# Appendix: Double-kink glide of short and long threading segments

## 1. Quantities, conventions and result

A straight threading segment of length $l$ lies in a Peierls valley of its glide plane. The coordinate $x$ runs along it from $0$ to $l$. The neighbouring valley in the direction of the driving force is one Peierls period $a$ away. The segment advances in three steps:

1. A pair of opposite kinks forms, and the short piece of line between them lies in the next valley.
2. The stress drives the two kinks apart. Each moves at speed $w$ relative to the crystal, so their separation grows at $2w$.
3. A kink disappears when it reaches an end of the segment or meets an opposite kink of the same level.

The rate $J$ counts the pairs that survive and expand, per unit length and unit time. Embryos that collapse are left out of it. The glide speed $v$ is the long-time mean speed normal to the line. Stress and temperature are held fixed, so $J$ and $w$ are constants.

The result is

$$v=aJl\quad (l\ll l_c),\qquad v=a\sqrt{2Jw}\quad (l\gg l_c),\qquad l_c=\sqrt{\frac{2w}{J}} .$$

The crossover length $l_c$ is defined as the length at which the two limiting expressions are equal: $aJl_c=a\sqrt{2Jw}$. Two scaled variables shorten the algebra:

$$\lambda=\frac{l}{l_c},\qquad u=\frac{v}{a\sqrt{2Jw}} .$$

In these variables the short limit reads $u=\lambda$ and the long limit reads $u=1$. At fixed $J$ and $w$, the speed of a thread therefore rises in proportion to its length while $l\ll l_c$, and it saturates for $l\gg l_c$.

## 2. First derivation: balance of a kink gas

### Speed from kink densities

Let $n_+(x)$ and $n_-(x)$ be the steady mean numbers per unit length of kinks moving towards larger and smaller $x$. Each kink that passes a point of the line advances the line there by $a$. The two kinds pass at the rates $wn_+$ and $wn_-$, so

$$v=aw\,(n_++n_-).$$

Each nucleation creates one kink of each kind, and each annihilation removes one of each kind. With $A(x)$ the annihilation rate per unit length, conservation of the two kinds gives

$$w\frac{dn_+}{dx}=J-A,\qquad -w\frac{dn_-}{dx}=J-A .$$

Subtracting the second equation from the first gives $d(n_++n_-)/dx=0$. The sum $N=n_++n_-$ is thus the same at every $x$, and all parts of the segment advance at the same mean speed.

No kinks enter through the ends, which means $n_+(0)=0$ and $n_-(l)=0$. Hence $N=n_+(l)$. Integrating the first conservation equation over the segment gives

$$v=a\left(Jl-\int_0^l A\,dx\right).$$

In the long-time mean, the number of full advances of the segment equals the number of pairs formed minus the number of annihilations.

### Annihilation rate

A kink of the first kind meets kinks of the second kind at relative speed $2w$. If positions of opposite kinks are uncorrelated, it has $2wn_-$ encounters per unit time. Multiplication by the density of the first kind gives

$$A=2w\,n_+n_- .$$

### Short segment

Since $A\ge0$, the conservation equations and end conditions give

$$n_+\le\frac{Jx}{w},\qquad n_-\le\frac{J(l-x)}{w}.$$

The total annihilation rate is then bounded by

$$\int_0^l A\,dx\le\frac{2J^2}{w}\int_0^l x(l-x)\,dx=\frac{J^2l^3}{3w}.$$

It follows that

$$aJl\left(1-\frac{Jl^2}{3w}\right)\le v\le aJl .$$

Because $Jl^2/w=2\lambda^2$, the lower factor is $1-2\lambda^2/3$. It tends to one as $\lambda\to0$, which proves $v=aJl$ in the short limit.

### Long segment

Far from both ends of a long segment the two densities are equal and uniform, $n_+=n_-=n$. For a line that starts straight, their growth obeys

$$\frac{dn}{dt}=J-2wn^2,\qquad n(0)=0 .$$

The solution is

$$n(t)=\sqrt{\frac{J}{2w}}\,\tanh\!\left(\sqrt{2Jw}\,t\right).$$

It approaches the steady density $n=\sqrt{J/(2w)}$ within a time of order $1/\sqrt{2Jw}$. The speed becomes

$$v=2awn=2aw\sqrt{\frac{J}{2w}}=a\sqrt{2Jw}.$$

The factor of two under the root combines two facts: both kinds of kink advance the line, and opposite kinks approach each other at $2w$.

### All lengths within the same closure

The finite segment can be solved as well. Put $n_-=N-n_+$ into the conservation equation:

$$\frac{dn_+}{dx}=\frac{J}{w}-2n_+(N-n_+).$$

The density $n_+$ has to rise from $0$ at $x=0$ to $N$ at $x=l$. If $N^2\ge2J/w$, the right-hand side vanishes at a value of $n_+$ between $0$ and $N$, and the solution cannot pass that value. Therefore $N^2<2J/w$, which is the statement $u<1$.

Set $n_+=g/l_c$. From $v=awN$ follows $N=2u/l_c$, and $J/w=2/l_c^2$. Separation of variables then gives

$$\lambda=\int_0^{2u}\frac{dg}{2\left[(g-u)^2+1-u^2\right]}
=\frac{1}{\sqrt{1-u^2}}\arctan\frac{u}{\sqrt{1-u^2}}
=\frac{\arcsin u}{\sqrt{1-u^2}} .$$

With $u=\sin\theta$ and $0\le\theta<\pi/2$ this is the compact pair

$$u=\sin\theta,\qquad \theta=\lambda\cos\theta .$$

The expansion for small $u$ is $\lambda=u+\tfrac23u^3+\dots$, so $u=\lambda-\tfrac23\lambda^3+\dots$. For large $\lambda$,

$$1-u^2=\cos^2\theta=\frac{\theta^2}{\lambda^2}<\frac{\pi^2}{4\lambda^2},$$

and $u$ tends to one. The two limits are thus joined by one increasing curve. At $l=l_c$ it gives $u=0.674$, so the actual crossover is gradual within this closure.

The scaled speed $u$ is plotted against the scaled length $\lambda$ at fixed $J$ and $w$, together with the two limits, each drawn on its own side of $\lambda=1$. The kink-gas curve leaves the line $u=\lambda$ well before the crossover length and approaches $u=1$ slowly beyond it. It lies below the limits throughout, and the gap is widest at $l=l_c$.

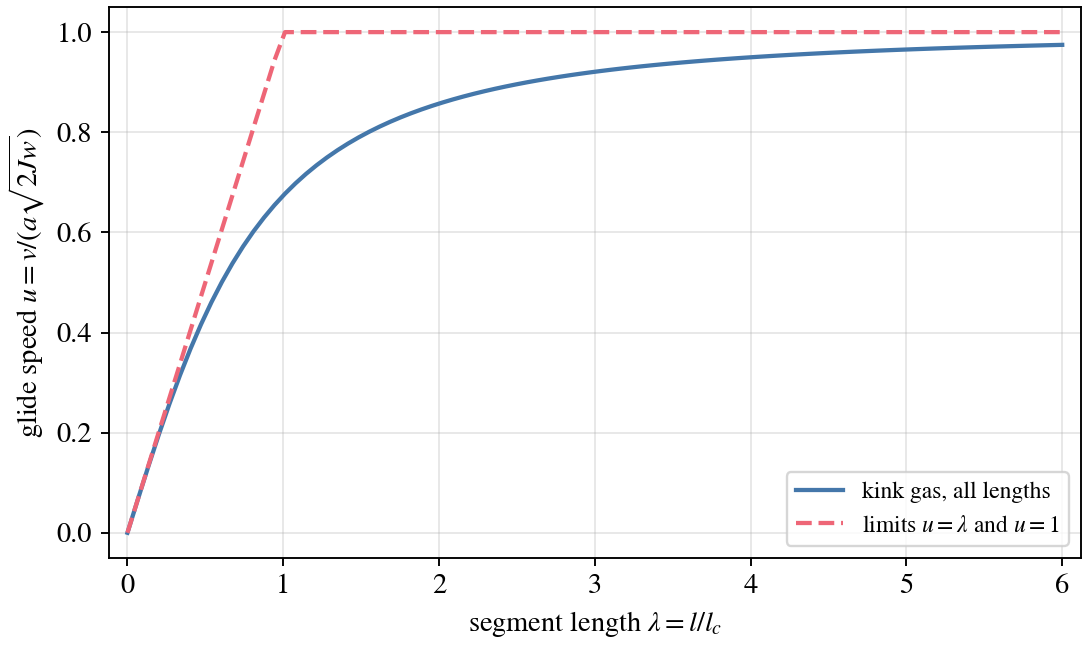

## 3. Second derivation: chains of nucleation events

This route uses neither kink densities nor an annihilation rate. It counts how many nucleation events can lie on top of one another.

### Advance as the length of a chain

Mark each nucleation by its place and time $(x_i,t_i)$. These points form a Poisson process of density $J$ in the strip $0\le x\le l$, $t\ge0$. Event 1 is said to precede event 2 if

$$|x_2-x_1|\le w\,(t_2-t_1),$$

that is, if a kink that started at event 1 and moved at $w$ without being annihilated would have reached $x_2$ by time $t_2$. The same relation applies between an event and any point $(x,t)$. A chain is a sequence of events in which each one precedes the next.

Let $H(x,t)$ be the number of periods by which the line has advanced at $x$, with $H=0$ at the start. Let $S_k$ be the set of points $(x,t)$ with $H\ge k$. An event that falls on ground of level $k-1$ starts a new patch of level $k$, whose edges move outwards at $w$. Patches of the same level merge when they meet. The edge of level $k$ cannot overtake the edge of level $k-1$, because both move at $w$.

An event that falls where $H\ge k$ already holds adds nothing to $S_k$, since everything its kinks can reach belongs to $S_k$ already. Hence $S_k$ consists of all points preceded by some event in $S_{k-1}$. Induction from $k=1$ shows that $H(x,t)\ge k$ holds exactly when a chain of $k$ events ends before $(x,t)$. Therefore

$$H(x,t)=\text{number of events in the longest chain preceding }(x,t).$$

For a finite segment, every event precedes every point that is later by at least $l/w$. The longest chain in the strip up to time $t$ thus differs from $H(x,t)$ by at most the number of events in the last interval $l/w$. Its mean growth rate, multiplied by $a$, is $v$. This rate exists because chains from two time intervals separated by a gap $l/w$ can be joined, which makes the mean chain length superadditive up to a fixed gap.

A longer segment contains all the events of a shorter one and more. Its longest chain cannot be shorter, so $v$ never decreases with $l$ at fixed $J$ and $w$.

### Short segment: counting events

A chain cannot contain more events than have occurred. Their mean rate is $Jl$, hence $v\le aJl$.

For a lower bound, count the pairs of events of which neither precedes the other. If the earlier event is at $x$ and the later one at $y$, the delay must be less than $|x-y|/w$. The rate of such unordered pairs is

$$\frac{J^2}{w}\int_0^l\!\!\int_0^l|x-y|\,dx\,dy=\frac{J^2l^3}{3w}.$$

Delete one event from each unordered pair. The remaining events are all ordered and form a chain. Therefore

$$Jl-\frac{J^2l^3}{3w}\le\frac{v}{a}\le Jl ,$$

and $v/(aJl)\to1$ as $l/l_c\to0$.

The lower bound also contains the first correction. From disjoint unordered pairs, one event each must be deleted. A smaller number of deletions can suffice where two unordered pairs share an event. Such triples occur at a rate of order $J^3l^5/w^2$. Thus

$$u=\lambda-\frac23\lambda^3+O(\lambda^5),$$

which agrees with the expansion found from the kink gas.

### Long segment: lower bound

Introduce the coordinates

$$p=t+\frac{x}{w},\qquad q=t-\frac{x}{w}.$$

Event 1 precedes event 2 exactly when neither $p$ nor $q$ decreases from the first to the second. The areas are related by $dp\,dq=(2/w)\,dx\,dt$, so the density of events in the $(p,q)$ plane is $Jw/2$.

The theorem of Vershik and Kerov and of Logan and Shepp applies here. For Poisson points of uniform density in a rectangle with sides along $p$ and $q$ and mean count $M$, let $L(M)$ be the number of points in the longest chain. As $M\to\infty$, the ratio $L(M)/\sqrt M$ tends to $2$ in mean and in probability.

Take the points that are preceded by $(x_0,t_0)$ and that precede $(x_0,t_0+\tau)$. They form a square of side $\tau$ in the $(p,q)$ plane and a rhombus of spatial width $w\tau$ in the $(x,t)$ plane. The mean number of events in it is

$$M=\frac{Jw}{2}\,\tau^2 .$$

Choose $\tau=l/w$ and $x_0=l/2$, so that the rhombus just fits into the strip. Its mean count is $M=Jl^2/(2w)=\lambda^2$. Stack such rhombi in time, with the last point of each as the first point of the next. All events in one rhombus precede all events in the following one, so their chains join. This yields

$$v\ge a\,\frac{\langle L(\lambda^2)\rangle}{\tau}
=a\sqrt{2Jw}\;\frac{\langle L(\lambda^2)\rangle}{2\lambda}.$$

The last factor tends to one as $\lambda\to\infty$.

### Long segment: upper bound

Extend the Poisson process from the strip to the whole line. This adds events and cannot shorten the longest chain. It remains to bound chains that start anywhere on the line at time $0$ and end before a point $(x,t)$.

Their starting events lie in the backward cone of $(x,t)$, whose base at time $0$ has width $2wt$. Divide the base into $K$ equal cells. Below the centre of each cell, at time $-t/K$, place an apex. The forward cone of the apex covers the cell at time $0$. Follow the path of a chain's first event back to the base at constant $x$: it ends in one of the cells, so the whole chain lies between the apex of that cell and $(x,t)$. Add Poisson events at negative times, which again cannot shorten a chain.

The region between an apex at distance $d$ from $x$ and the point $(x,t)$ is a rectangle in the $(p,q)$ plane. With $T=t(1+1/K)$ its area is

$$T^2-\frac{d^2}{w^2}\le T^2 .$$

Its mean count is at most $JwT^2/2$. By the theorem, the longest chain in each of the $K$ rectangles, divided by $t$, has an asymptotic upper limit

$$\frac{2}{t}\sqrt{\frac{Jw}{2}}\;T=\sqrt{2Jw}\left(1+\frac1K\right).$$

Convergence in mean and in probability passes to the largest of a fixed number of such chains. Letting $t\to\infty$ first and $K\to\infty$ afterwards gives $v\le a\sqrt{2Jw}$ for every segment length. Together with the lower bound, this proves $v\to a\sqrt{2Jw}$ for $l/l_c\to\infty$.

Both upper bounds combine to $u\le\min(\lambda,1)$. The crossover length is the point where the tighter of the two bounds changes.

## 4. Model film at high stress

Consider a model strained zinc-blende film on a (001) substrate, of the InGaAs-on-GaAs kind, at 450 °C. The thread lies along a $\langle101\rangle$ direction inclined by 45° to the film normal. For film thickness $h$ its length is $l=\sqrt2\,h$.

The kink rates are taken in the form

$$w=w_0e^{-W/k_BT},\qquad J=J_0e^{-(F+W)/k_BT},$$

where $W$ is the barrier to kink motion and $F$ the stress-dependent barrier to pair formation. All parameters are assumed: $a=0.35$ nm, $w_0=5000$ m/s, $J_0=10^{13}$ nm⁻¹ s⁻¹ and $W=0.8$ eV. Two stress levels are represented by assumed barriers $F=0.9$ eV (lower stress) and $F=0.5$ eV (higher stress). The values of $W$, $w_0$ and $J_0$ are kept the same at both levels.

Insertion into the crossover length gives

$$l_c=\sqrt{\frac{2w_0}{J_0}}\;e^{F/2k_BT}.$$

The barrier $W$ cancels. The model has $l_c=1370$ nm at the lower stress and $l_c=55.2$ nm at the higher stress. The saturated speeds $a\sqrt{2Jw}$ are 6.80 µm/s and 168 µm/s.

The speeds in the table follow from $u=\sin\theta$ and $\theta=\lambda\cos\theta$.

| $h$ (nm) | $l$ (nm) | $\lambda$, lower stress | $v$ (µm/s), lower stress | $\lambda$, higher stress | $v$ (µm/s), higher stress |
|---|---|---|---|---|---|
| 20 | 28.3 | 0.0207 | 0.141 | 0.512 | 74.6 |
| 100 | 141 | 0.103 | 0.698 | 2.56 | 151 |
| 500 | 707 | 0.517 | 3.03 | 12.8 | 167 |

At the lower stress all three threads are shorter than $l_c$. From the thinnest to the thickest film the speed rises by a factor of 21.6. At the higher stress the two longer threads exceed $l_c$, and the same change of thickness raises the speed by a factor of 2.24. Higher stress thus weakens the dependence on thickness in this model, because it shortens $l_c$.

These comparisons hold the stress fixed as $h$ changes. If the resolved stress changes with thickness, $J$ and $w$ have to be evaluated anew for each $h$.

The temperature dependence distinguishes the two limits. With $F$, $W$, $w_0$ and $J_0$ independent of temperature, the apparent activation energy $E=-d\ln v/d(1/k_BT)$ is

$$E_{\text{short}}=F+W,\qquad E_{\text{long}}=\frac F2+W .$$

For the higher stress these are 1.30 eV and 1.05 eV. The halving of $F$ comes from the square root of $J$: in the long limit, extra pairs also shorten the distance that each kink travels before it is annihilated.

## 5. What each route assumes

**Both routes** assume the following:

- $J$ and $w$ are uniform along the segment and constant in time.
- Pairs nucleate independently of one another, at the same rate on every level of the line.
- A new pair has negligible initial width in the model: it is treated as a point.
- Kinks move steadily at $w$ in the direction set by the stress, without diffusion, obstacles or reverse nucleation.
- Opposite kinks of the same level annihilate on contact.
- The ends absorb kinks and emit none.

**The kink-gas route** assumes in addition that the positions of opposite kinks are uncorrelated, so that $A=2wn_+n_-$. The constancy of $n_++n_-$ and the bound $v\le aJl$ do not need this closure. The long-segment speed and the curve $\lambda=\arcsin u/\sqrt{1-u^2}$ are derived with it.

**The chain route** makes no assumption about kink correlations. It needs the Poisson statistics of nucleation, a common speed $w$ for all kinks, and the theorem on longest chains. It proves both limits and the first correction for short segments. Between the limits it supplies bounds: at $l=l_c$ they are $\tfrac13\le u\le1$, and the kink-gas value $u=0.674$ lies between them.